# Aluminium acceptor in silicon: level shift from wavevector-dependent screening

## Problem

A hole of charge $+e$ is bound to an ionised Al acceptor in Si. The acceptor is modelled as a fixed point charge $-e$, and the valence band as a single isotropic parabolic band with an averaged hole mass $m^*$. The effective-mass equation is taken to hold at all distances $r$ from the acceptor. The screening depends on the wavevector $q$ as

$$\frac{1}{\varepsilon(q)}=\frac{1}{\varepsilon}+\left(1-\frac{1}{\varepsilon}\right)\frac{q^2}{q^2+\kappa^2}.$$

**Data**

| Quantity | Value | Origin |
|---|---|---|
| static dielectric constant $\varepsilon$ of Si | 11.7 | compiled value at 300 K, Ioffe Institute |
| averaged hole mass $m^*/m_e$ | 0.25 | assumed model parameter |
| screening wavevector $\kappa$ | 3 Å⁻¹ | assumed model parameter |

**Conventions.** SI units are used, and $\varepsilon$ is a relative permittivity. Hole energies are measured from the valence band edge and count as positive into the band, so a bound state has $E<0$. On the electron energy scale the acceptor level then lies $|E|$ above the band edge. A shift $\Delta E$ is the energy with $\varepsilon(q)$ minus the energy with the constant $\varepsilon$.

**Tasks**

(a) Find the potential energy $V(r)$ of the hole. At what radius does the short-range part equal the screened Coulomb part, and with what probability is an unperturbed 1s hole inside that radius?

(b) Derive the first-order shift of the 1s level and evaluate it.

(c) Do the same for 2s and 2p. Find how the $n$s shifts depend on $n$ when $\kappa a^*\gg1$, where $a^*$ is the effective Bohr radius.

(d) Give the acceptor binding energy and the 1s–2p transition energy to first order.

(e) Use a variational calculation with five exponentials to decide whether the first-order 1s shift is too large or too small in magnitude for this model.

## Solution

### (a) Potential in real space

With the convention $V(r)=\int \frac{d^3q}{(2\pi)^3}\,\tilde V(q)\,e^{i\mathbf q\cdot\mathbf r}$, the screened attraction is

$$\tilde V(q)=-\frac{e^2}{\varepsilon_0 q^2\,\varepsilon(q)}
=-\frac{e^2}{\varepsilon_0\varepsilon}\left[\frac{1}{q^2}+\frac{\varepsilon-1}{q^2+\kappa^2}\right].$$

The function $e^{-\kappa r}/(4\pi r)$ has the Fourier transform

$$\frac{1}{q}\int_0^\infty e^{-\kappa r}\sin(qr)\,dr=\frac{1}{q^2+\kappa^2},$$

and the limit $\kappa\to0$ gives the pair $1/(4\pi r)\leftrightarrow 1/q^2$. Therefore

$$V(r)=-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}\left[1+(\varepsilon-1)e^{-\kappa r}\right].$$

For $r\to0$ the bracket tends to $\varepsilon$ and the attraction is unscreened. For $r\to\infty$ the bracket tends to 1 and the attraction is fully screened.

The two parts are equal when $(\varepsilon-1)e^{-\kappa r_c}=1$, that is, at

$$r_c=\frac{\ln(\varepsilon-1)}{\kappa}.$$

Numerically, $r_c$ = ln(10.7) / (3 Å⁻¹) = 0.790 Å.

The unperturbed problem has the potential energy $-e^2/(4\pi\varepsilon_0\varepsilon r)$ and is hydrogenic, with

$$a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad
R^*=\frac{\hbar^2}{2m^*a^{*2}}=\frac{e^2}{8\pi\varepsilon_0\varepsilon a^*},\qquad
E_n=-\frac{R^*}{n^2}.$$

The data give

- $a^*$ = 24.77 Å,
- $R^*$ = 24.85 meV,
- $k\equiv\kappa a^*$ = 3 Å⁻¹ × 24.77 Å = 74.30.

The 1s density is $e^{-2r/a^*}/(\pi a^{*3})$. With $X=r_c/a^*$, the probability of finding the hole inside $r_c$ is

$$P=\int_0^{X}4x^2e^{-2x}\,dx=1-e^{-2X}(1+2X+2X^2),$$

which gives $P$ = 4.13 × 10⁻⁵.

### (b) First-order shift of the 1s level

The perturbation is the short-range part of $V$. Since $e^2/(4\pi\varepsilon_0\varepsilon)=2R^*a^*$, it reads

$$\Delta V(r)=-2R^*a^*(\varepsilon-1)\frac{e^{-\kappa r}}{r}.$$

With $x=r/a^*$, its expectation value in the 1s state is

$$\Delta E_{1s}=-2(\varepsilon-1)R^*\int_0^\infty 4x\,e^{-(2+k)x}\,dx .$$

The integral equals $4/(2+k)^2$, so

$$\boxed{\Delta E_{1s}=-\frac{8(\varepsilon-1)R^*}{(2+\kappa a^*)^2}}$$

Inserting the values:

$\Delta E_{1s}$ = −8 × 10.7 × 24.85 meV / (2 + 74.30)² = −0.365 meV.

The sign is negative because the weaker screening near the acceptor strengthens the attraction. The acceptor level moves away from the valence band edge, into the gap.

### (c) Excited states

The perturbation is spherically symmetric and does not couple 2s to 2p, nor 2p states of different magnetic quantum number. First-order theory therefore needs diagonal elements alone, although the unperturbed $n=2$ level is degenerate.

In units of $a^*$ the squared radial functions are

$$R_{20}^2=\tfrac12\left(1-\tfrac{x}{2}\right)^2e^{-x},\qquad R_{21}^2=\tfrac1{24}x^2e^{-x}.$$

For each state the shift is

$$\Delta E=-2(\varepsilon-1)R^*\int_0^\infty x\,R_{nl}^2\,e^{-kx}\,dx .$$

For 2s, with $s=1+k$, the integral is

$$\frac12\left(\frac1{s^2}-\frac2{s^3}+\frac3{2s^4}\right)=\frac{2k^2+1}{4(1+k)^4}.$$

For 2p it is

$$\frac{1}{24}\,\frac{3!}{(1+k)^4}=\frac{1}{4(1+k)^4}.$$

Hence

$$\Delta E_{2s}=-\frac{(\varepsilon-1)R^*(2k^2+1)}{2(1+k)^4},\qquad
\Delta E_{2p}=-\frac{(\varepsilon-1)R^*}{2(1+k)^4}.$$

| Level | First-order shift (meV) |
|---|---|
| 1s | −0.365 |
| 2s | −0.0457 |
| 2p | −4.14 × 10⁻⁶ |

The ratio of the two $n=2$ shifts is

$$\frac{\Delta E_{2p}}{\Delta E_{2s}}=\frac{1}{2k^2+1},$$

which equals 9.06 × 10⁻⁵ here. The 2p shift is negligible beside the 2s shift because the p density vanishes at the acceptor.

**Dependence on $n$.** For fixed $n$ and $k\gg1$, the $n$s density hardly varies over the range $1/\kappa$ of the perturbation. It can be replaced by its value at the origin, $|\psi_{ns}(0)|^2=1/(\pi n^3a^{*3})$. With $\int (e^{-\kappa r}/r)\,d^3r=4\pi/\kappa^2$ this gives

$$\Delta E_{ns}\to-2R^*a^*(\varepsilon-1)\,\frac{4\pi}{\kappa^2}\,\frac{1}{\pi n^3a^{*3}}
=-\frac{8(\varepsilon-1)R^*}{n^3(\kappa a^*)^2}.$$

The $n$s shifts therefore scale as $1/n^3$, which predicts a ratio of 8 between 1s and 2s. The full first-order formulas give $\Delta E_{1s}/\Delta E_{2s}$ = 8.002.

An $n$p density starts as $r^2$ at the origin. Its shift then falls as $\kappa^{-4}$ for large $\kappa$, two powers faster than that of an s state.

### (d) Binding and transition energies

To first order the binding energy is

$$E_b=R^*+|\Delta E_{1s}|,$$

that is, 24.85 meV + 0.365 meV = 25.21 meV.

The 1s–2p transition energy is

$$E_{2p}-E_{1s}=\tfrac34R^*+\Delta E_{2p}-\Delta E_{1s}.$$

It rises from 18.64 meV with constant screening to 19.00 meV with $\varepsilon(q)$. The line shifts by nearly the full 1s shift, since the 2p level hardly moves.

These energies rest on the assumed $m^*$ and $\kappa$. They belong to the model acceptor.

### (e) Variational test of the first-order result

Take the trial functions $\phi_i=e^{-b_ix}$ with $b_i=3^i$ and $i=0,\dots,4$. The first one is the unperturbed 1s function, and the others allow the wave function to change close to the acceptor.

In units of $R^*$ the Hamiltonian is

$$H=-\nabla_x^2-\frac2x-\frac{2(\varepsilon-1)e^{-kx}}{x}.$$

Let $s_{ij}=b_i+b_j$. Integrating the kinetic term by parts and dropping the common angular factor $4\pi$, one finds

$$S_{ij}=\int_0^\infty x^2e^{-s_{ij}x}\,dx=\frac{2}{s_{ij}^3},$$

$$H_{ij}=\frac{2b_ib_j}{s_{ij}^3}-\frac{2}{s_{ij}^2}-\frac{2(\varepsilon-1)}{(s_{ij}+k)^2}.$$

With $\phi_0$ alone, $H_{00}/S_{00}=-1-8(\varepsilon-1)/(2+k)^2$. This is the first-order energy of part (b).

With all five functions, the lowest root of $\det(H-\lambda S)=0$ is $\lambda$ = −1.0178. The corresponding shift is

$(\lambda+1)R^*$ = (−1.0178 + 1) × 24.85 meV = −0.442 meV.

By the variational principle, the ground level of the model lies at or below $\lambda R^*$. The magnitude of its shift therefore exceeds the first-order value by at least 21 %.

How does the gap between the first-order and variational shifts depend on the screening wavevector? The magnitudes of both 1s shifts are plotted against $\kappa$, with $\varepsilon$ = 11.7 and $m^*/m_e$ = 0.25 held fixed, and the vertical line marks the assumed $\kappa$ = 3 Å⁻¹. The variational curve lies above the first-order one throughout, and the gap narrows as $\kappa$ grows.

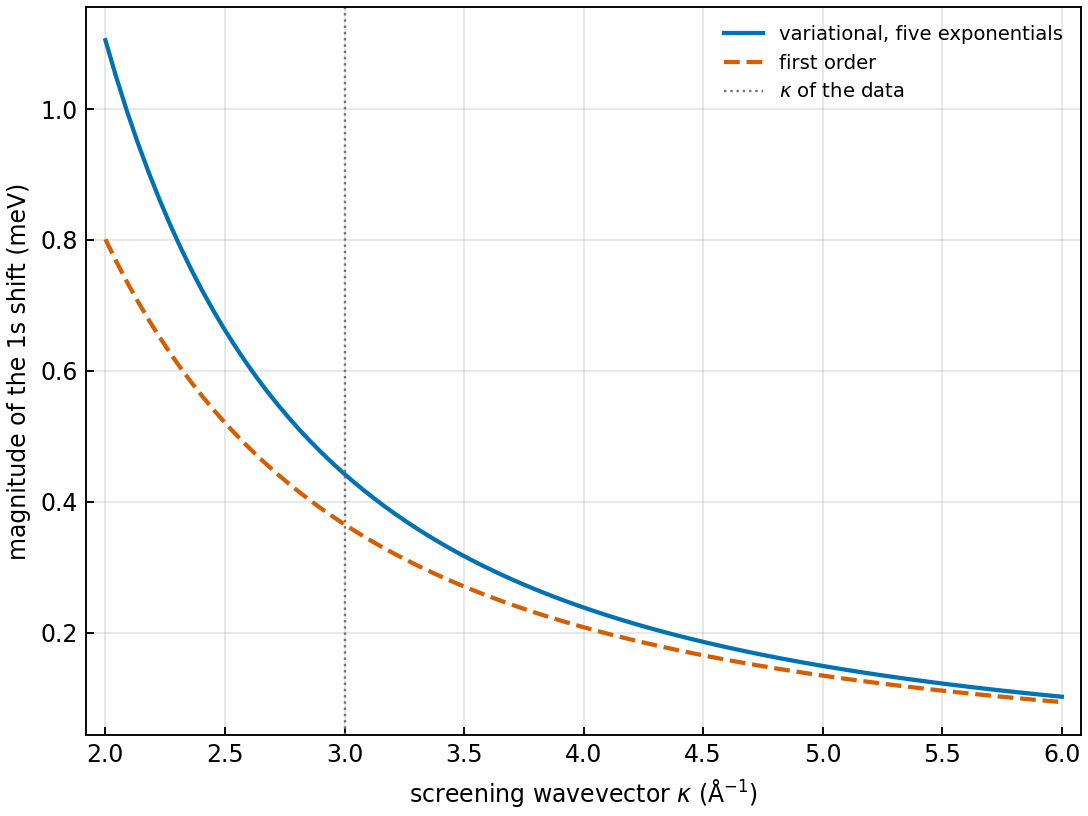

**Conclusion.** The first-order 1s shift of −0.365 meV is too small in magnitude for this model. The variational calculation gives a binding energy of at least 25.29 meV.